Foldy–Lax equations and the closed solution for two point scatterers

Premises

P1. A spinless, non-relativistic particle of mass m moves in three dimensions among N centres fixed at distinct position vectors R₁, …, R_N. The time factor is exp(−iEt/ħ), with E = ħ²k²/(2m). Away from the centres

(∇² + k²)ψ = 0.  (1)

P2. Each centre is an s-wave scatterer of zero range. With ρ_j = |r − R_j|, the wave function near centre j obeys

ψ = C_j (1/ρ_j − 1/a_j) + terms that vanish as ρ_j → 0.  (2)

The source strength C_j is a constant to be found. The scattering length a_j is real, non-zero and independent of energy; 1/a_j = 0 is allowed.

P3. In a scattering state k > 0, the incident wave φ solves (1) in all space, and ψ − φ obeys Sommerfeld's outgoing-wave condition. In a bound state k = iκ with κ > 0, φ = 0, and ψ decays at infinity.

Statement

A. For every k > 0 there is a unique scattering state,

ψ(r) = φ(r) + Σ_j f_j ψ_j exp(ikρ_j)/ρ_j,  f_j = −1/(1/a_j + ik).  (3)

The source strengths are C_j = f_j ψ_j, and the exciting fields ψ_j obey the Foldy–Lax equations

ψ_j = φ(R_j) + Σ_(l≠j) G_jl f_l ψ_l,  (4)

where G_jl = exp(ikR_jl)/R_jl and R_jl = |R_j − R_l|.

B. For two centres at distance R, put G = exp(ikR)/R and φ_j = φ(R_j). Then

ψ₁ = (φ₁ + f₂Gφ₂)/(1 − f₁f₂G²),  ψ₂ = (φ₂ + f₁Gφ₁)/(1 − f₁f₂G²).  (5)

For identical centres, with common a and f, the even and odd combinations φ± = (φ₁ ± φ₂)/2 and C± = (C₁ ± C₂)/2 obey C± = F±φ±, with

F± = f/(1 ∓ fG) = −1/(1/a + ik ± G).  (6)

C. The bound states of two identical centres have energies E± = −ħ²κ±²/(2m), where κ± solves

κ − 1/a = ± exp(−κR)/R.  (7)

The upper sign belongs to the even state, which exists precisely when R/a > −1. The lower sign belongs to the odd state, which exists precisely when R/a > 1. In these ranges

κ± = 1/a + W(±exp(−R/a))/R,  (8)

where W is the principal branch of Lambert's function, defined by W(ξ) exp W(ξ) = ξ and W ≥ −1.

D. At 1/a = 0 the even state exists for every R, and its energy is the inverse-square attraction

V(R) = −ħ²Ω²/(2mR²),  Ω = W(1) = 0.567143.  (9)

Proof

Step 1. Form of the wave function.

For a radial function, ∇²(u/ρ) = u″/ρ at ρ > 0. Hence exp(ikρ)/ρ solves (1) away from its origin. It is outgoing for k > 0 and decays for k = iκ. Near its origin

exp(ikρ)/ρ = 1/ρ + ik + O(ρ).

Subtract from ψ the incident wave and one such spherical wave of strength C_j for each centre, and call the remainder χ. By (2) the 1/ρ_j singularities cancel, so χ is bounded near every centre. A bounded isolated singularity of a solution of (1) is removable, so χ solves (1) in all space.

For k > 0, χ is outgoing, and Rellich's uniqueness theorem gives χ = 0. For k = iκ, χ obeys ∇²χ = κ²χ and decays, and the maximum principle gives χ = 0. In both cases

ψ(r) = φ(r) + Σ_j C_j exp(ikρ_j)/ρ_j.  (10)

Step 2. The condition at each centre.

Define the exciting field at centre j as the value at R_j of all terms of (10) other than that centre's own wave:

ψ_j = φ(R_j) + Σ_(l≠j) G_jl C_l.  (11)

Near R_j, equation (10) then reads

ψ = C_j/ρ_j + ikC_j + ψ_j + O(ρ_j).

Comparison of the constant term with (2) gives

ikC_j + ψ_j = −C_j/a_j.  (12)

For k > 0 the factor 1/a_j + ik is non-zero, so C_j = f_j ψ_j with the f_j of (3). For a single centre ψ₁ = φ(R₁), which identifies f_j as the scattering amplitude of an isolated centre. Inserting C_j = f_j ψ_j into (10) gives (3), and inserting it into (11) gives (4). Conversely, every solution of (4) yields through (3) a function that satisfies P1–P3.

Step 3. Existence and uniqueness.

Eliminating ψ_j between (11) and (12) gives

Σ_l D_jl C_l = −φ(R_j),  D_jj = 1/a_j + ik,  D_jl = G_jl for l ≠ j.  (13)

This form holds for scattering states and bound states alike. For k > 0 the matrix D is symmetric, and its imaginary part is kS, with S_jj = 1 and S_jl = sin(kR_jl)/(kR_jl).

The element S_jl is the average of exp[ik n·(R_j − R_l)] over unit vectors n. For any complex column vector c it follows that

Im(c†Dc) = k c†Sc = k ⟨|Σ_j c_j exp(−ik n·R_j)|²⟩,

where the angle brackets denote that average.

Suppose Dc = 0. Then the sum inside the average vanishes for every n. Since ρ_j = |r| − n·R_j + O(1/|r|) far away in the direction n, this sum is the far-field amplitude of the wave Σ_j c_j exp(ikρ_j)/ρ_j. By Rellich's lemma that wave vanishes outside a sphere enclosing the centres, and by analyticity it vanishes everywhere between them. Its singular coefficients c_j are therefore zero. Thus D is invertible, which proves A.

Step 4. Two centres.

For N = 2 the equations (4) are

ψ₁ = φ₁ + f₂Gψ₂,  ψ₂ = φ₂ + f₁Gψ₁.

Substituting the second into the first gives (1 − f₁f₂G²)ψ₁ = φ₁ + f₂Gφ₂, and exchanging the labels gives the equation for ψ₂. The factor 1 − f₁f₂G² equals f₁f₂ det D, which is non-zero by Step 3. Division yields (5).

Expanding the denominator of (5) gives the multiple-scattering series, in which each power of f₁f₂G² is one round trip between the centres. This geometric series converges for |f₁f₂| < R², whereas (5) holds for every k > 0.

For identical centres, half the sum and half the difference of the two equations (13) give

(1/a + ik ± G) C± = −φ±.  (14)

Since 1/a + ik = −1/f, the bracket equals −(1 ∓ fG)/f. This gives (6) and proves B.

Step 5. Scattering amplitude and conservation of flux.

Place the identical centres at R₁ = d/2 and R₂ = −d/2, where d is a vector of length R. Let the incident wave be exp(ik n·r) and the direction of observation n′. Put θ = k n·d/2 and θ′ = k n′·d/2.

Then φ₊ = cos θ and φ₋ = i sin θ, while C₁ = C₊ + C₋ and C₂ = C₊ − C₋. The coefficient of exp(ik|r|)/|r| in the far field of (10) is

A(n′, n) = C₁ exp(−iθ′) + C₂ exp(iθ′) = 2F₊ cos θ cos θ′ + 2F₋ sin θ sin θ′.  (15)

Over all directions n′, cos²θ′ integrates to 2π(1 + S₁₂), sin²θ′ to 2π(1 − S₁₂), and their cross term cos θ′ sin θ′ to zero. The total cross-section is therefore

σ = 8π[(1 + S₁₂)|F₊|² cos²θ + (1 − S₁₂)|F₋|² sin²θ].  (16)

From (6), Im(1/F±) = −k(1 ± S₁₂), so Im F± = k(1 ± S₁₂)|F±|². Comparison of (15) at n′ = n with (16) gives σ = (4π/k) Im A(n, n). The closed solution thus satisfies the optical theorem.

Step 6. Bound states.

With φ = 0 and k = iκ, equation (14) becomes

[1/a − κ ± exp(−κR)/R] C± = 0.

A non-zero C± requires the bracket to vanish, which is (7). The bound states are thus poles of F±. The two brackets differ by 2exp(−κR)/R and cannot vanish together, so each state has definite parity:

ψ ∝ exp(−κρ₁)/ρ₁ ± exp(−κρ₂)/ρ₂.

These functions are square-integrable, because 1/ρ² is integrable at the origin in three dimensions.

With x = κR and y = R/a, equation (7) reads

x ∓ exp(−x) = y.  (17)

For x > 0 the left side has the positive derivative 1 ± exp(−x), and it rises from ∓1 at x = 0 to infinity. There is therefore one positive root if y > ∓1 and none otherwise. In particular, for a < 0 the pair binds the particle at R < |a|, although a single centre, for which (12) requires κ = 1/a, has no bound state.

To solve (17), put v = x − y. Then v = ±exp(−x), so v exp(v) = ±exp(−y). Since x > 0, we have |v| < 1, which selects the principal branch: v = W(±exp(−y)). This is (8) and proves C.

Implicit differentiation of (7) at fixed a gives

dκ±/dR = ∓(1 + κ±R)/[R²(exp(κ±R) ± 1)].  (18)

The even energy therefore falls as the centres approach, and the odd energy rises: the even state attracts and the odd state repels. For a > 0 and R → ∞, both tend to the single-centre energy −ħ²/(2ma²), because W(0) = 0.

Step 7. Large scattering length.

At y = 0 the even equation (17) is x = exp(−x), whose root is Ω = W(1). Hence κ₊ = Ω/R, which gives (9) and proves D.

At this point dx/dy = 1/[1 + exp(−Ω)] = 1/(1 + Ω). Expanding E₊/V = (x/Ω)² in y gives

E₊/V = 1 + 2(R/a)/[Ω(1 + Ω)] + O(R²/a²).  (19)

At finite a, the inverse-square law is therefore the leading term for R ≪ |a|.

Consequence for two heavy atoms

Let the centres be atoms of mass M, and add a further premise.

P4. In the Born–Oppenheimer model used here, the light particle stays in the even state found for fixed centres, and E₊(R) is the potential of the heavy pair, whose reduced mass is M/2. Recoil terms and derivatives of the light state with respect to R are omitted. The pair has zero orbital angular momentum, and its direct interaction is a hard wall at R = R₀.

Take 1/a = 0, and write the pair's wave function as u(R)/R and the total energy as ε = −ħ²q²/M with q > 0. The radial equation −(ħ²/M)u″ + Vu = εu becomes

u″ + (β/R²)u = q²u,  β = MΩ²/(2m).  (20)

Put u = √R w(z), with z = qR and s² = β − 1/4. Then

z²w″ + zw′ − (z² − s²)w = 0,

which is the modified Bessel equation of order is. We take s > 0, which requires M/m > 1/(2Ω²) = 1.554. The decaying solution is K_is(z). The wall requires K_is(qR₀) = 0, so each zero z_n gives a level

ε_n = −ħ²z_n²/(MR₀²).  (21)

The identity K_is = −π Im I_is/sinh(πs) and the leading term (z/2)^(is)/Γ(1 + is) of I_is give, for small z,

K_is(z) = −π sin[s ln(z/2) − δ]/[|Γ(1 + is)| sinh(πs)] + O(z²),

with δ = arg Γ(1 + is). The zeros therefore accumulate at z = 0, where their spacing in ln z tends to π/s. Numbering them in decreasing order, we obtain infinitely many levels, with

ε_n/ε_(n+1) → exp(2π/s) as n → ∞.  (22)

This limit is independent of R₀.

As a function of ln z, w has the second derivative (z² − s²)w. The decaying solution therefore has no zero at z ≥ s, and by Sturm's comparison theorem successive zeros differ by a factor of at least exp(π/s). A zero with z exp(π/s) > s is consequently the largest one and gives the ground state.

Numerical illustration: Li bound to two Cs atoms

Take m = 6.015 amu for ⁶Li and M = 132.905 amu for ¹³³Cs. Equation (9) gives V/h = −(270 MHz nm²)/R², where h is Planck's constant.

Assume a Li–Cs scattering length a = 200 nm. This is a model parameter, and the energies below are those of the model. A single fixed centre binds the light atom by 21.00 kHz in frequency units. For two centres, (8) gives:

R (nm) | κ₊R | −E₊/h (kHz) | E₊/V | −E₋/h (kHz)
10 | 0.5992 | 3017 | 1.116 | no odd state
20 | 0.6317 | 838.2 | 1.241 | no odd state
100 | 0.9047 | 68.76 | 2.544 | no odd state
300 | 1.685 | 26.52 | 8.831 | 13.40
600 | 3.047 | 21.68 | 28.87 | 20.28

In the first row, the first-order formula (19) gives E₊/V = 1.113, against 1.116 from the closed solution. In the last two rows R > a, and the even and odd levels lie on either side of the single-centre level.

The even-state binding energy from the closed solution (8) is compared in the figure with the inverse-square law (9) and the first-order formula (19), as a function of R for ⁶Li with a = 200 nm. The three curves merge for R ≪ a, and the first-order formula follows the closed solution to larger R than the inverse-square law does. Beyond R ≈ a the closed solution levels off at the single-centre value of 21.00 kHz, whereas both approximations continue to fall.

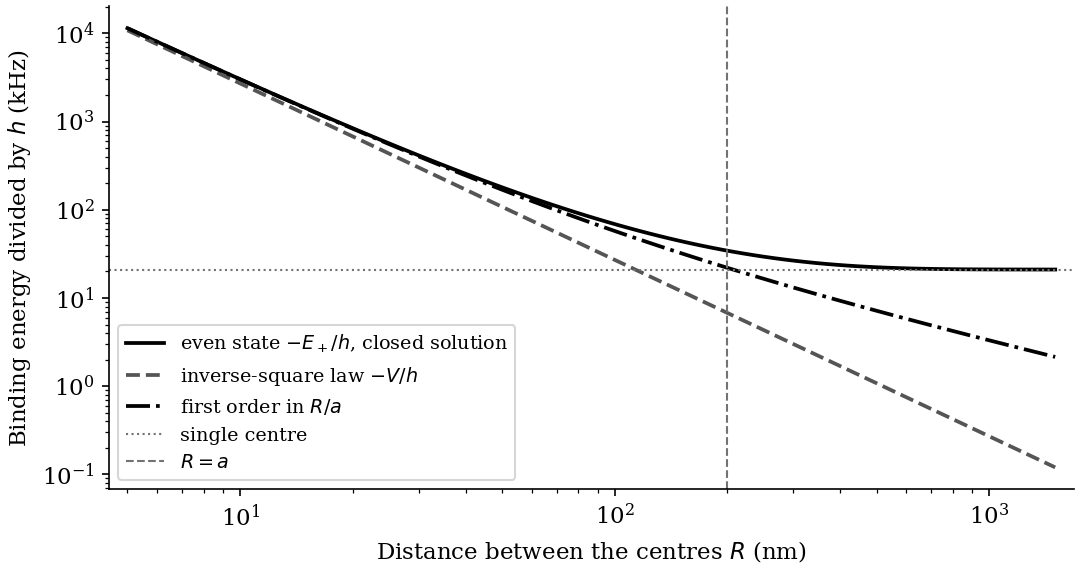

Now let 1/a → 0. The mass ratio M/m = 22.10 exceeds the threshold for real s and gives β = 3.554 and s = 1.818. With an assumed wall radius R₀ = 5 nm, the three largest zeros of K_is and their levels (21) are:

n | z_n | −ε_n/h (kHz)
1 | 0.3593 | 392.6
2 | 0.06333 | 12.20
3 | 0.01124 | 0.3844

The successive energy ratios of these Li–Cs–Cs model levels are 32.18 and 31.73. They approach the limit exp(2π/s) = 31.72 of (22), which corresponds to a factor exp(π/s) = 5.632 in the decay length 1/q from one level to the next.